# The largest InN fraction before liquid indium forms

## Problem 1. The indium pressure over the alloy

**Lecturer:** Take a homogeneous, unstrained alloy $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm N$ at temperature $T$. It is in local equilibrium with the gas at its surface through

$$\mathrm{In(g)}+\mathrm{NH_3(g)}\rightleftharpoons\mathrm{InN(alloy)}+\tfrac32\,\mathrm{H_2(g)}$$

and through the same reaction for gallium. The gases are ideal, and each $p$ is a partial pressure at the surface divided by the standard pressure of 1 bar. The chemical potentials of condensed phases are taken as independent of pressure. Molecular nitrogen is inert in this model, so ammonia is not equilibrated with it. The InN activity is $a=G(x)\,x$, where the activity coefficient $G$ refers to pure InN, $G(1)=1$. Find $p_{\mathrm{In}}$.

### Solution

**Student:** Each gas has $\mu=\mu^\circ+RT\ln p$, with $R$ the gas constant, and the InN component has $\mu^\circ_{\mathrm{InN}}+RT\ln a$. Equilibrium requires $\mu_{\mathrm{In}}+\mu_{\mathrm{NH_3}}=\mu_{\mathrm{InN}}+\tfrac32\mu_{\mathrm{H_2}}$. I collect the standard terms in

$$RT\ln K=\mu^\circ_{\mathrm{In}}+\mu^\circ_{\mathrm{NH_3}}-\mu^\circ_{\mathrm{InN}}-\tfrac32\mu^\circ_{\mathrm{H_2}}$$

and obtain

$$p_{\mathrm{In}}=\frac{G(x)\,x\;p_{\mathrm{H_2}}^{3/2}}{K\,p_{\mathrm{NH_3}}}.\tag{1}$$

But that limits nothing. For any $x$ I want, equation (1) tells me which indium pressure to provide.

## Problem 2. The ceiling set by the liquid

**Lecturer:** Then check whether the gas can hold that pressure. Let $p_{\mathrm{sat}}$ be the saturation pressure of pure liquid indium. We count the liquid as forming as soon as it lowers the Gibbs energy, with no nucleation barrier and no curvature term. Find the condition on $x$ under which it does not form.

### Solution

**Student:** The liquid has the chemical potential of its saturated vapour, $\mu_{\mathrm{liq}}=\mu^\circ_{\mathrm{In}}+RT\ln p_{\mathrm{sat}}$. Condensing one mole changes the Gibbs energy by $RT\ln(p_{\mathrm{sat}}/p_{\mathrm{In}})$, which is negative for $p_{\mathrm{In}}>p_{\mathrm{sat}}$. So I need $p_{\mathrm{In}}\le p_{\mathrm{sat}}$, and (1) gives

$$\boxed{\,G(x)\,x\le B\equiv\frac{K\,p_{\mathrm{sat}}\,p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}\,}\tag{2}$$

Why can't I tolerate a little liquid and push $x$ further with more indium?

**Lecturer:** Liquid indium in equilibrium with the gas pins $p_{\mathrm{In}}$ at $p_{\mathrm{sat}}$, and (1) then pins the activity at $B$. The additional indium enlarges the liquid and leaves the activity where it was.

**Student:** I still distrust a vapour pressure in a contest between two condensed phases.

**Lecturer:** Add $RT\ln p_{\mathrm{sat}}=\mu_{\mathrm{liq}}-\mu^\circ_{\mathrm{In}}$ to $RT\ln K$. The standard potential of indium vapour cancels, and $\mu_{\mathrm{liq}}$ takes its place. The product $Kp_{\mathrm{sat}}$ is therefore the equilibrium constant of

$$\mathrm{In(l)}+\mathrm{NH_3(g)}\rightleftharpoons\mathrm{InN(alloy)}+\tfrac32\,\mathrm{H_2(g)},$$

which contains no indium vapour.

## Problem 3. From activity to composition

**Lecturer:** Model the alloy as a regular solution with interaction energy $\Omega\ge0$, and write $w=\Omega/RT$. For $n_1$ moles of InN and $n_2$ moles of GaN, with $x=n_1/(n_1+n_2)$, the Gibbs energy of mixing $\Phi$ is given by

$$\frac{\Phi}{RT}=n_1\ln x+n_2\ln(1-x)+w\,\frac{n_1n_2}{n_1+n_2}.$$

Find the largest fraction $x_{\max}$ that (2) allows.

### Solution

**Student:** Differentiating with respect to $n_1$ at fixed $n_2$ gives $\ln a=\ln x+w(1-x)^2$, so $G=e^{w(1-x)^2}$. Likewise $a_{\mathrm{GaN}}=(1-x)e^{wx^2}$. For $B\ge1$, pure InN satisfies (2). For $B<1$, I take the equality:

$$x_{\max}\,e^{w(1-x_{\max})^2}=B.\tag{3}$$

But this equation could have several roots, and the alloy could unmix.

**Lecturer:** Examine the slope,

$$\frac{d\ln a}{dx}=\frac{1-2wx(1-x)}{x}.\tag{4}$$

Since $x(1-x)\le\tfrac14$, the activity rises monotonically from 0 to 1 when $w\le2$, and the root is unique. For $w>2$ the slope vanishes at

$$x_\pm=\tfrac12\left(1\pm\sqrt{1-2/w}\right).$$

The activity climbs to a maximum at $x_-$, falls to a minimum at $x_+$ and climbs again to 1. For $w>2$ we therefore impose the premise $B<a(x_+)$. Then (3) has a single root, it lies below $x_-$, and every larger fraction violates (2).

**Student:** And the unmixing?

**Lecturer:** Two coexisting alloys share one InN activity. An activity that is taken at two compositions is at least $a(x_+)$, so the allowed interval ends before the miscibility gap begins. On that interval (4) is positive, and

$$\frac{d\ln x_{\max}}{d\ln B}=\frac{1}{1-2wx_{\max}(1-x_{\max})}\ge1.\tag{5}$$

At fixed temperature, maximising $x_{\max}$ is thus the same as maximising $B$.

## Problem 4. Gallium in the liquid

**Student:** You kept the liquid pure, although there is gallium in the gas. A mixed drop could form earlier.

**Lecturer:** Find out how much earlier. Treat the liquid as an ideal In–Ga solution with indium fraction $y$. Let $r$ be the product $Kp_{\mathrm{sat}}$ for gallium divided by that for indium.

### Solution

**Student:** I define each metal's saturation ratio $s$ as its partial pressure over the saturation pressure of its pure liquid. Equation (1) and its gallium counterpart give $s_{\mathrm{In}}=a/B$ and $s_{\mathrm{Ga}}=a_{\mathrm{GaN}}/(rB)$. Condensing one mole of the mixture changes the Gibbs energy by $\Delta g$, where

$$\frac{\Delta g}{RT}=y\ln\frac{y}{s_{\mathrm{In}}}+(1-y)\ln\frac{1-y}{s_{\mathrm{Ga}}}.$$

The first derivative vanishes at $y=s_{\mathrm{In}}/(s_{\mathrm{In}}+s_{\mathrm{Ga}})$, and the second, $1/[y(1-y)]$, is positive. The minimum value is $-\ln(s_{\mathrm{In}}+s_{\mathrm{Ga}})$. No drop forms if $s_{\mathrm{In}}+s_{\mathrm{Ga}}\le1$, that is, if

$$a+\frac{a_{\mathrm{GaN}}}{r}\le B.\tag{6}$$

**Lecturer:** So your objection holds: (6) is stricter than (2). Condition (2) remains necessary, and it is the limit of (6) for $r\to\infty$.

## Problem 5. What raising the pressure does

**Lecturer:** At fixed temperature, find how $B$ changes when you (a) add ammonia at fixed hydrogen pressure, (b) compress the gas at fixed mole fractions, and (c) add ammonia of which a fixed fraction $f$ cracks into nitrogen and hydrogen before reaching the surface. In (c), a background hydrogen pressure $h>0$ is held constant, and the metal supply is taken as so dilute that growth does not alter the ammonia and hydrogen pressures.

### Solution

**Student:** In (a), $B$ is proportional to $p_{\mathrm{NH_3}}$. I expect a gain in (b) as well, because compression supplies more ammonia.

**Lecturer:** It supplies more hydrogen too. Multiply both pressures by $\lambda$:

$$B\to\frac{\lambda}{\lambda^{3/2}}\,B=\frac{B}{\sqrt\lambda}.\tag{7}$$

The reaction with liquid indium turns one mole of gas into $\tfrac32$ moles, so compression favours the liquid.

**Student:** Then in (c) the two effects compete. Each mole of ammonia supplied leaves $1-f$ moles of ammonia and makes $\tfrac32f$ moles of hydrogen. With $p\equiv p_{\mathrm{NH_3}}$ for the surviving ammonia,

$$p_{\mathrm{H_2}}=h+cp,\qquad c=\frac{3f}{2(1-f)},\qquad B(p)=\frac{Kp_{\mathrm{sat}}\,p}{(h+cp)^{3/2}}.\tag{8}$$

The logarithmic slope is

$$\frac{d\ln B}{d\ln p}=1-\frac{3cp}{2(h+cp)}=\frac{2h-cp}{2(h+cp)}.$$

It changes sign once, from positive to negative, so $B$ has a single maximum:

$$p^*=\frac{2h}{c},\qquad B^*=\frac{2Kp_{\mathrm{sat}}}{3\sqrt3\;c\sqrt h}.\tag{9}$$

**Lecturer:** At that maximum, cracking supplies twice as much hydrogen as the background. Halving $c$ doubles $B^*$, whereas halving $h$ multiplies it by $\sqrt2$.

## Problem 6. A high-pressure reactor with raised ammonia pressure

**Lecturer:** A model reactor runs at $T$ = 1000 K under the conditions of case (c). All of the following parameters are assumed, so the results belong to the model:

- equilibrium constant $K$ = 1 × 10⁵;
- indium saturation pressure of 1 × 10⁻⁷ bar;
- interaction energy $\Omega$ = 25 kJ/mol;
- gallium-to-indium ratio $r$ = 1 × 10⁴;
- background hydrogen pressure of 0.05 bar;
- cracking coefficient $c$ = 0.02, which corresponds to $f$ = 1.3 %.

Find $x_{\max}$ for ammonia pressures from 0.5 to 20 bar, its greatest value, and the pressures at which (2) permits $x$ = 0.05.

### Solution

**Student:** First I check the premise of Problem 3. Here $w$ = 3.01, which exceeds 2, with $x_+$ = 0.789 and $a(x_+)$ = 0.902. Equation (9) gives an optimum ammonia pressure of 5 bar and $B^*$ = 0.861. This is below $a(x_+)$, so (3) has a single root at every ammonia pressure. Equations (8) and (3) give:

| Ammonia (bar) | Hydrogen (bar) | $B$ | $x_{\max}$ |
|---|---|---|---|
| 0.5 | 0.060 | 0.340 | 0.0188 |
| 1 | 0.070 | 0.540 | 0.0323 |
| 2 | 0.090 | 0.741 | 0.0488 |
| 5 | 0.15 | 0.861 | 0.0606 |
| 10 | 0.25 | 0.800 | 0.0544 |
| 20 | 0.45 | 0.663 | 0.0419 |

The greatest fraction is 0.0606. How can it be so far below $B^*$?

**Lecturer:** The activity coefficient at that composition is $G$ = 14.2. By (1), the alloy needs that many times the indium pressure of an ideal solution with the same $x$.

**Student:** And the gallium in the drop?

**Lecturer:** Solving (6) as an equality at $p^*$ lowers the limiting fraction by 0.017 % of its value.

**Student:** Suppose I reach the optimum ammonia pressure by simply compressing the gas of the 1 bar row.

**Lecturer:** Then the background hydrogen is compressed too, and (7) applies with $\lambda$ = 5. You get $B$ = 0.241, and $x_{\max}$ falls from 0.0323 to 0.0129. Reaching the same ammonia pressure with $h$ held constant raises $x_{\max}$ by a factor of 1.87.

**Student:** That leaves the target. The fraction 0.05 has activity 0.754, which is below $B^*$. Since $B(p)$ tends to zero at both ends and has one maximum, it crosses this activity twice, at 2.11 bar and 12.9 bar.

**Lecturer:** Between those two ammonia pressures the target satisfies (2). Below the window there is too little ammonia, and above it the hydrogen from cracking drives the required indium pressure past saturation. At this temperature, no ammonia pressure in the model reactor gives an InN fraction above 0.0606 without liquid forming.

The limit $x_{\max}$ rises with ammonia pressure, peaks at $p^*$ and falls again, staying above the target only between 2.11 and 12.9 bar. This curve follows from (8) and (3) at $T$ = 1000 K with $h$ = 0.05 bar and $c$ = 0.02. The second curve keeps the mole fractions of the 1 bar row and changes the total pressure instead, so by (7) it falls throughout.

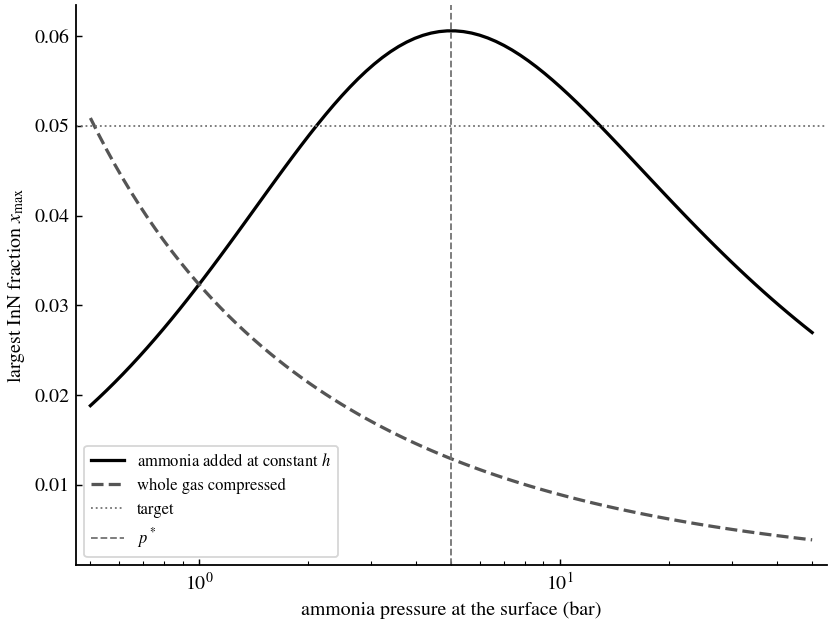

